# Solution key: bond contraction at Au(110) when the surface rows cannot shrink

## Question

In the second-moment model with nearest-neighbour bonds, an atom whose bonds $j$ have strains $x_j$ has the energy

$$E=A\sum_j e^{-px_j}-\xi\Big(\sum_j e^{-2qx_j}\Big)^{1/2},\qquad A,\xi>0,\quad p>2q>0 .$$

The strain $x_j=(r_j-r)/r$ is measured from the bulk equilibrium bond length $r$, so $x_j<0$ is a contraction. The bulk coordination is $Z=12$, the surface coordination is $z$, and $\rho=z/Z<1$.

For equal bonds the model gives

$$x_0=\frac{\ln(z/Z)}{2(p-q)},\qquad \frac{\delta d}{d}=\Big(\frac{r}{d}\Big)^2x_0 ,$$

where $d$ is the layer spacing and the second relation holds at fixed lateral lattice, to first order in strain.

Examine the assumption that **all bonds of the surface atom contract equally**. Find where it enters, derive the first correction when it is dropped, and evaluate that correction for bulk-terminated Au(110), where $q$ is large, that is, not far below $p/2$.

Keep the other premises: the energy minimised is that of the surface atom alone, layers move along the surface normal, and the lateral lattice is that of the bulk.

## (a) Where the assumption enters (4 marks)

Setting every $x_j=x$ turns the two sums into $ze^{-px}$ and $ze^{-2qx}$, so that

$$E(x)=Az\,e^{-px}-\xi\sqrt z\,e^{-qx}.$$

This is the line in which the assumption enters. One variable now describes all $z$ bonds, and the square root halves the exponent $2q$ to $q$. **[2]**

Setting $dE/dx=0$ gives

$$e^{-(p-q)x}=\frac{q\,\xi}{pA\sqrt z}.$$

In the bulk, $x=0$ and $z=Z$, hence $pA=q\xi/\sqrt Z$. Inserting this leaves $e^{-(p-q)x}=\sqrt{Z/z}$, whose logarithm is the stated $x_0$. **[1]**

At this point $d^2E/dx^2=pAz\,e^{-px}(p-q)>0$, so it is a minimum. **[1]**

## (b) Why Au(110) violates it (3 marks)

With cubic lattice constant $a$, the bond length is $r=a/\sqrt2$ and the (110) spacing is $d=a/(2\sqrt2)=r/2$. A top-layer atom has seven nearest neighbours:

| Neighbours | Number | Length set by |
|---|---|---|
| in the same close-packed row | 2 | lateral lattice |
| in the second layer | 4 | first spacing $d_{12}$ |
| in the third layer, straight below | 1 | $d_{12}+d_{23}$ |

The two row bonds lie in the surface plane. Fixing the lateral lattice fixes their strain at zero, whereas part (a) assigned them the strain $x_0$. The amplification formula and the formula for $x_0$ therefore rest on incompatible premises. **[2]**

The fraction of fixed bonds measures the conflict:

$$\lambda=\frac{z_{\rm fixed}}{z}=\frac27 .$$

The original result corresponds to $\lambda=0$. **[1]**

## (c) The equation without the assumption (5 marks)

Let $S^2=\sum_j e^{-2qx_j}$, summed over all seven bonds. The two spacings $d_{12}$ and $d_{23}$ are independent, so the strain of the four oblique bonds and the strain of the vertical bond can be varied separately. For each group, $\partial E/\partial x_j=0$ reads

$$pA\,e^{-px_j}=\frac{q\,\xi\,e^{-2qx_j}}{S}
\quad\Longrightarrow\quad
e^{-(p-2q)x_j}=\frac{\sqrt Z}{S}.$$

The right-hand side is the same for both groups. Since $p\neq2q$, all five free bonds have one common strain $x$. Equality among the free bonds is thus a result, and the assumption fails for the row bonds alone. **[2]**

With $z_{\rm fixed}=\lambda z$,

$$S^2=z\left[\lambda+(1-\lambda)e^{-2qx}\right]
= z\,e^{-2qx}\left[1-\lambda\left(1-e^{2qx}\right)\right].$$

Taking the logarithm of the stationarity condition gives $(p-2q)x=\tfrac12\ln(S^2/Z)$, and therefore

$$(p-q)\,x=\tfrac12\ln\rho+\tfrac12\ln\left[1-\lambda\left(1-e^{2qx}\right)\right].\tag{1}$$

**[2]**

There is one solution, and it is a contraction. The function $h(x)=(p-2q)x-\tfrac12\ln(S^2/Z)$ increases with $x$ and runs from $-\infty$ to $\infty$, because $p>2q$ and $S$ does not increase with $x$. Its value at $x=0$ is $-\tfrac12\ln\rho>0$, so its zero lies at $x<0$.

The solution is a minimum. The second-derivative matrix in the individual free bond strains is the sum of a positive diagonal part, $pAe^{-px}(p-2q)$ for each bond, and a part with all elements equal to $\xi q^2e^{-4qx}/S^3>0$. **[1]**

**Sign of the effect.** For $x<0$ the last logarithm in (1) is negative, so the free bonds contract more than $x_0$. The attraction in one bond is proportional to $e^{-2qx_j}/S$. Row bonds that stay at bulk length contribute less to $S$ than contracted ones would, and the smaller $S$ leaves a stronger attraction in each free bond.

## (d) The first correction (4 marks)

Expand (1) to first order in $\lambda$. The logarithm becomes $-\lambda(1-e^{2qx})$, in which $x$ may be replaced by $x_0$. With

$$\kappa=\frac{q}{p-q},\qquad e^{2qx_0}=\rho^{\,\kappa},$$

the result is

$$x=x_0-\frac{\lambda}{2(p-q)}\left(1-\rho^{\,\kappa}\right)+O(\lambda^2).\tag{2}$$

**[3]**

Division by $x_0=-\ln(1/\rho)/[2(p-q)]$ gives the relative correction

$$\Delta_1=\frac{x-x_0}{x_0}=\lambda\,\frac{1-\rho^{\,\kappa}}{\ln(1/\rho)} .\tag{3}$$

It is positive, and it depends on $p$ and $q$ through $\kappa$ alone, that is, through the ratio $q/p$. **[1]**

## (e) The ratio $q/p$ from the elastic constants (5 marks)

Strain the bulk crystal homogeneously by $\varepsilon$. A bond along the unit vector $\mathbf n$ acquires the strain $e=\mathbf n\cdot\varepsilon\cdot\mathbf n$ to first order. The derivative of $E$ with respect to each bond strain vanishes in the bulk, so second-order parts of $e$ do not contribute to the quadratic energy. With $\langle\cdot\rangle$ the average over the 12 bonds and $K=q\xi\sqrt Z=pAZ$,

$$E-E_{\rm bulk}=K\left[\left(\frac p2-q\right)\langle e^2\rangle+\frac q2\langle e\rangle^2\right].$$

**[2]**

The fcc bond directions give $\langle n_x^2\rangle=\tfrac13$, $\langle n_x^2n_y^2\rangle=\tfrac1{12}$ and $\langle n_x^4\rangle=\tfrac16$. With $\Omega$ the volume per atom,

$$\Omega C_{44}=\frac{K(p-2q)}{12},\qquad
\Omega(C_{12}-C_{44})=\frac{Kq}{9},\qquad
C_{11}=C_{12}+C_{44}.$$

**[2]**

The first two relations yield

$$\kappa=\frac{3(C_{12}-C_{44})}{3C_{12}+C_{44}} .\tag{4}$$

The compiled room-temperature values for Au listed by D. N. Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. Used as the static stiffnesses of the model, $C_{12}$ and $C_{44}$ give $\kappa=$ 0.684, or $q/p=$ 0.406. This lies below the limit $1/2$, as the condition $p>2q$ requires. **[1]**

The third relation is not met by the data: $C_{12}+C_{44}$ is 205 GPa. Replacing $C_{12}$ in (4) by $C_{11}-C_{44}$ gives the alternative value $\kappa=$ 0.659.

## (f) Size of the correction for Au(110) (4 marks)

Insert $\rho=7/12$ and $\lambda=2/7$ in (3):

$$\Delta_1=\frac27\,\frac{1-(7/12)^{\kappa}}{\ln(12/7)} .$$

**The first correction enlarges the bond contraction by 16.3 %.** With the alternative $\kappa$ from part (e) it is 15.9 %, so this replacement of $C_{12}$ changes the answer by less than one percentage point. **[2]**

The contraction itself also requires the value of $p$. Take the assumed model value $p=$ 10; then $\kappa$ fixes $q=$ 4.06. For the first spacing, the fixed lateral distance and $r=2d$ give

$$\frac{\delta d_{12}}{d}=\sqrt{1+4(2x+x^2)}-1=4x+O(x^2).$$

The table lists the linear form, which belongs to the original result, and the square root.

| Treatment of the row bonds | $x$ (%) | $4x$ (%) | $\delta d_{12}/d$ from square root (%) |
|---|---|---|---|
| contract with the others, $x_0$ | −4.54 | −18.1 | −19.7 |
| fixed, first correction (2) | −5.28 | −21.1 | −23.3 |
| fixed, equation (1) solved | −5.44 | −21.8 | −24.1 |

In the linear form, the first correction adds 2.96 percentage points to the contraction of the first spacing. These spacings are those of the one-atom model with the assumed $p$. The relative correction $\Delta_1$ does not depend on that choice. **[2]**

The vertical bond determines the second spacing. Its strain $x$ requires $\delta d_{12}+\delta d_{23}=2d\,x$. With $\delta d_{12}=4d\,x$ to first order, $\delta d_{23}=-2d\,x>0$: the second spacing expands by half the amount by which the first contracts.

## (g) How much the first correction leaves out, and the role of large $q$ (4 marks)

**Remainder.** Write $x=ux_0$. Equation (1) becomes

$$u-1=-\frac{\ln\left[1-\lambda\left(1-\rho^{\,\kappa u}\right)\right]}{\ln(1/\rho)} .\tag{5}$$

For Au(110) its solution is $u=$ 1.200, an enlargement of 20.0 %. The first correction supplies 81.8 % of this enlargement. **[1]**

It falls short for two reasons visible in (5). First, $-\ln(1-y)>y$ for $0<y<1$. Second, $u>1$ makes $1-\rho^{\kappa u}$ larger than $1-\rho^\kappa$: the extra contraction feeds back on itself. **[1]**

**Dependence on $q$.** Differentiating (3) gives

$$\frac{\partial\Delta_1}{\partial\kappa}=\lambda\rho^{\,\kappa}>0,$$

and $\kappa=q/(p-q)$ grows with $q$ at fixed $p$. For $q\to0$ the correction vanishes, because the attraction per bond then no longer depends on how long the other bonds are. For $q\to p/2$, where $\kappa\to1$ and the model's $C_{44}$ goes to zero, $\Delta_1$ for this surface approaches its upper limit of 22.1 %. The value for Au is 74.0 % of that limit. **[2]**

**Alternative answer for part (d).** Full marks also go to an expansion of (1) in small strain at fixed $\lambda$. There $\tfrac12\ln[1-\lambda(1-e^{2qx})]\approx\lambda qx$, so

$$x\approx\frac{\ln\rho}{2(p-q-\lambda q)}=\frac{x_0}{1-\lambda\kappa}.$$

For Au(110) this enlarges the contraction by 24.3 %, which is above the solution of (5), while $\Delta_1$ is below it.

The plot below shows the enlargement $x/x_0-1$ against $\kappa$ in the three treatments, with $\rho=7/12$ and $\lambda=2/7$ held fixed; the vertical line marks the value of $\kappa$ for Au from (4). The curves leave zero together and separate as $\kappa$ grows, with the solution of (5) between the two approximations.

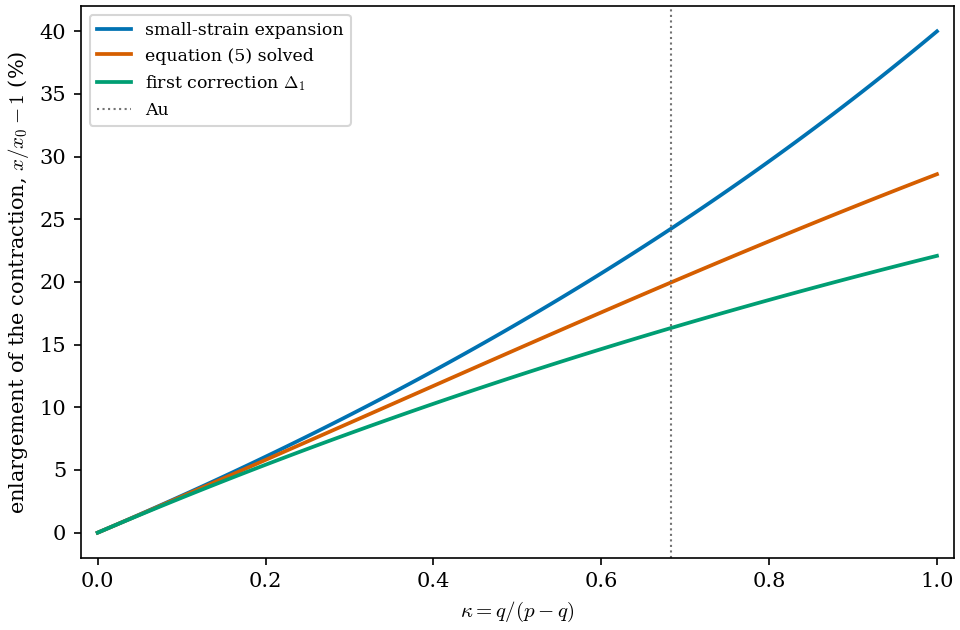

## Result

The equal-bond formula contradicts a fixed lateral lattice when the surface atom has bonds in the surface plane, as at Au(110). Keeping the fixed bonds at bulk length gives, to first order in their fraction $\lambda$,

$$x=\frac{\ln\rho}{2(p-q)}\left[1+\lambda\,\frac{1-\rho^{\,\kappa}}{\ln(1/\rho)}\right],\qquad \rho=\frac zZ,\quad \kappa=\frac{q}{p-q}.$$

For bulk-terminated (110) with the ratio $q/p$ taken from the elastic constants of Au, the bracket equals 1.16.